QUESTION

How high can hydrogen rise under an oxide grown in steam?

I am working through an exercise on pyrogenic oxidation of silicon at 950 °C. The torch is fed with 6.0 standard litres per minute of H₂ and 4.5 of O₂, so oxygen is in excess, and the total pressure is 100000 Pa. Water is to be treated as the dominant oxidant. The readings below are made up for the exercise and rounded as data would be. For five oxide thicknesses x they give the growth rate v and the hydrogen at the Si/SiO₂ interface, H, stated as an equivalent H₂ pressure.

x = 100 nm: v = 0.0946 nm/s, H = 66 Pa
x = 200 nm: v = 0.0689 nm/s, H = 102 Pa
x = 400 nm: v = 0.0470 nm/s, H = 134 Pa
x = 800 nm: v = 0.0276 nm/s, H = 157 Pa
x = 1200 nm: v = 0.0202 nm/s, H = 175 Pa

The relative standard errors are 2 % for each v, 3 % for each H and 1 % for each gas flow, all independent. Thicknesses and total pressure count as free of error.

H keeps climbing as the oxide thickens. Does it have a limit, and can I get that limit from these readings? I would also like the ratio of the water and hydrogen permeabilities, the hydrogen pressure to expect at 2000 nm, and error bars that I can follow.

ANSWER

There is a limit, and it does not depend on the thickness. It follows from the fact that each water molecule consumed releases one hydrogen molecule, which has to leave through the same oxide. Your growth rates and hydrogen readings together fix its value.

1. Premises and conventions

The reaction is Si + 2H₂O → SiO₂ + 2H₂, at the interface and irreversible. Its water consumption per area is k·p_wi, with k independent of hydrogen. Oxygen neither grows oxide nor burns hydrogen inside the film. Storage of gas in the film is neglected, so at each moment the fluxes are uniform through it.

Both gases dissolve as molecules by Henry's law. A "pressure" inside the oxide is the pressure of the gas that would be in equilibrium with the local dissolved concentration. The permeability Q is diffusivity times Henry solubility, taken as constant through the film. Subscripts w and h mean water and hydrogen, 0 means the gas side of the oxide, and i means the interface.

In the torch, hydrogen is taken to burn completely. With feeds F_H and F_O, the outgoing flows are F_H of water and F_O − F_H/2 of oxygen. Hence

p_w0 = P·F_H/(F_O + F_H/2), p_h0 = 0.

For your flows, p_w0 = 80000 Pa. I keep p_h0 in the next section, where it costs nothing, and set it to zero afterwards.

2. Why hydrogen has a ceiling

Let z run from the gas side (z = 0) to the interface (z = x), and let J be the number of water molecules passing inward per area and time. The same number of hydrogen molecules passes outward:

J = −Q_w dp_w/dz = Q_h dp_h/dz.

Subtracting the two expressions for J gives

d(Q_w p_w + Q_h p_h)/dz = 0.

So Q_w p_w + Q_h p_h has one value throughout the film. Equating its values at the two faces gives

p_hi = p_h0 + (Q_w/Q_h)(p_w0 − p_wi).

Since p_wi cannot be negative,

p_hi ≤ p_h0 + Q_w p_w0/Q_h.

The thickness has dropped out. A thicker film slows the escape of hydrogen, but it slows the supply of water by the same factor. This bound needs no rate law for the reaction.

The rate law tells how the ceiling is approached. Uniform flux requires

Q_w(p_w0 − p_wi)/x = k p_wi.

With the length ℓ = Q_w/k, this becomes

p_wi = p_w0 ℓ/(x + ℓ),
p_hi = p_h0 + (Q_w p_w0/Q_h)·x/(x + ℓ).

The interface hydrogen thus rises with x and tends to the ceiling as x → ∞.

3. What each kind of reading can tell

Let N be the number of SiO₂ units per volume of oxide. Each unit takes two water molecules, so v = J/(2N), and

v = b/(x + ℓ), b = Q_w p_w0/(2N).

Q_h does not occur here. In this model growth rates alone therefore say nothing about the hydrogen ceiling.

The hydrogen readings supply the missing piece. From J = Q_h p_hi/x and J = 2Nv, with p_h0 = 0,

H = g·u, u = v·x, g = 2N/Q_h.

Multiplying g by b cancels N:

ceiling C = g·b = Q_w p_w0/Q_h.

So the oxide density is not needed. The plan is to get b and ℓ from v(x), then g from H/u.

4. Fitting the growth rates

Write the growth law as

v(α + βx) = 1, β = 1/b, α = ℓ/b.

Let the measured rate be the true one times (1 + ε_j), where j numbers the films. With the true α and β, the measured values obey

α v_j + β u_j − 1 = ε_j.

The left side is the relative error itself. Because all ε_j have the same standard deviation σ_v, an unweighted sum of squares is appropriate: minimise Σ(α v_j + β u_j − 1)². Define

S_v = Σv_j, S_u = Σu_j,
S_vv = Σv_j², S_vu = Σv_j u_j, S_uu = Σu_j²,
Δ = S_vv S_uu − S_vu².

Setting the derivatives with respect to α and β to zero gives

S_vv α + S_vu β = S_v,
S_vu α + S_uu β = S_u,

with the solution

α = (S_uu S_v − S_vu S_u)/Δ,
β = (S_vv S_u − S_vu S_v)/Δ.

Your data yield α = 7.10 s/nm and β = 0.0358 s/nm². Therefore

b = 1/β = 27.9 nm²/s,
ℓ = α/β = 198 nm.

As a check, each of the five residuals α v_j + β u_j − 1 is smaller in size than σ_v.

5. Adding the hydrogen readings

Each film gives its own estimate H_j/u_j of g. In the model these estimates have equal relative errors, so I take the plain mean over the n = 5 films:

g = (1/n) Σ H_j/u_j = 7.17 Pa·s/nm².

Every single ratio lies within √(σ_v² + σ_h²) of this mean, in relative terms, where σ_h is the relative standard error of H. The ceiling is

C = g/β = 200 Pa,

and the permeability ratio is

Q_w/Q_h = C/p_w0 = 0.00250.

The reading on your thickest film is not yet the limit. By the fitted law that film has reached the fraction x/(x + ℓ) = 0.858 of it. Nine tenths of the ceiling is reached at x = 9ℓ, which is 1780 nm.

The prediction for any thickness is

p(x) = g x/(α + βx).

At 2000 nm it gives 182 Pa.

Adding the hydrogen readings to the growth-rate fit gives the curve p(x) plotted here against oxide thickness, with α, β and g held at their fitted values for 950 °C and p_w0 = 80000 Pa. Your five hydrogen readings lie close to the curve, which rises steeply in thin oxide and then flattens towards the ceiling C, the horizontal line.

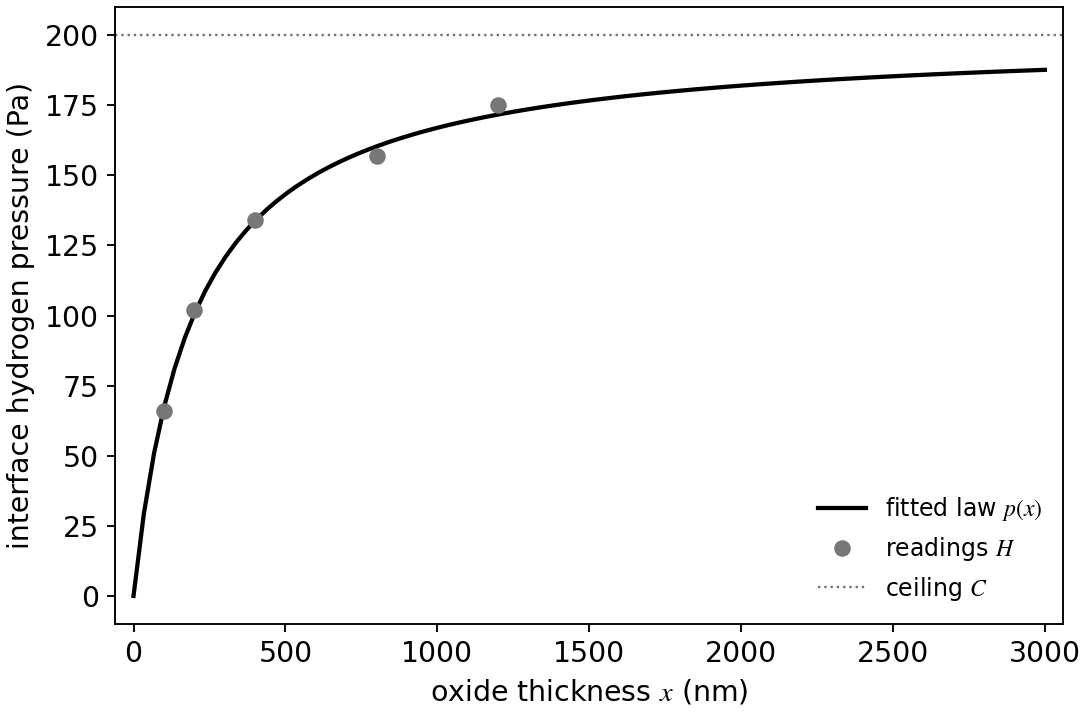

6. How the errors carry through

The growth rates enter twice, once through β and once through g. Treating β and g as independent would therefore be wrong. The remedy is to follow each ε_j to the end, keeping terms of first order.

Put the true α and β into the left sides of the two equations of section 4. The right sides become S_v + Σv_j ε_j and S_u + Σu_j ε_j. Subtracting these from the equations for the fitted values gives the fit errors

δα = −ΣA_j ε_j, A_j = (S_uu v_j − S_vu u_j)/Δ,
δβ = −ΣB_j ε_j, B_j = (S_vv u_j − S_vu v_j)/Δ.

Direct summation gives five identities:

ΣA_j = α, ΣB_j = β,
ΣA_j² = S_uu/Δ, ΣB_j² = S_vv/Δ, ΣA_j B_j = −S_vu/Δ.

Now let η_j be the relative error of H_j. The mean of the ratios has the relative error

δg/g = (1/n) Σ(η_j − ε_j).

For p(x) = g x/(α + βx), the relative error is δg/g − (δα + xδβ)/(α + βx), so

δp/p = (1/n) Ση_j + Σc_j ε_j,
c_j = (A_j + xB_j)/(α + βx) − 1/n.

Squaring and averaging over independent errors requires Σc_j². Since Σ(A_j + xB_j) = α + βx, the cross term contributes −2/n and the constant term +1/n. The result is

(s_p/p)² = σ_h²/n + σ_v² [ (S_uu − 2x S_vu + x² S_vv)/(Δ(α + βx)²) − 1/n ].

For the ceiling, let x → ∞:

(s_C/C)² = σ_h²/n + σ_v² [ S_vv/(Δβ²) − 1/n ].

If g and β were treated as independent, the last term would be +1/n instead of −1/n. For your data that would give a relative error of 2.5 %. The correct propagation gives 2.2 %.

For the length ℓ = α/β, the same coefficients give

(s_ℓ/ℓ)² = (σ_v²/Δ) [ S_uu/α² + S_vv/β² + 2S_vu/(αβ) ].

The plus sign before the last term arises because α and β have negative covariance while ℓ is their quotient. This makes the relative error of ℓ 4.6 %, larger than that of the ceiling.

The permeability ratio also needs p_w0. Differentiating ln p_w0 with respect to the flows gives

δp_w0/p_w0 = [F_O/(F_O + F_H/2)]·(δF_H/F_H − δF_O/F_O).

With equal relative flow errors σ_F, the relative error of p_w0 is √2 σ_F F_O/(F_O + F_H/2) = 0.85 %. It is independent of the other errors and adds to s_C/C in quadrature. The ceiling at your own gas composition does not need this term, because b was fitted without using p_w0.

7. Which readings matter most

For the ceiling, c_j = B_j/β − 1/n. This is the relative change of C per relative change of v_j. Its value is −0.585 for the thinnest film and 0.447 for the thickest. A rate read too high on the thinnest film lowers the inferred ceiling, while one read too high on the thickest film raises it. Each hydrogen reading has the coefficient 1/n.

Errors common to all films behave differently. Because ΣB_j = β, the coefficients c_j add up to zero. A common scale error in all growth rates therefore cancels from the ceiling. You can also see this directly: scaling every v by a factor divides both g and β by that factor, so g/β stays put. A common scale error in all hydrogen readings passes to the ceiling in full, however many films are measured. The hydrogen calibration thus deserves the care.

8. Results

All values belong to the model above at 950 °C, with one standard error:

Hydrogen ceiling: C = 200 ± 4.3 Pa
Permeability ratio: Q_w/Q_h = 0.00250 ± 5.8 × 10⁻⁵
Approach length: ℓ = 198 ± 9.1 nm
Interface hydrogen at 2000 nm: 182 ± 3.4 Pa

At fixed temperature and with p_h0 = 0, the ceiling is proportional to the water pressure. Halving p_w0 halves it, while growing a thicker oxide brings the interface closer to it without moving it.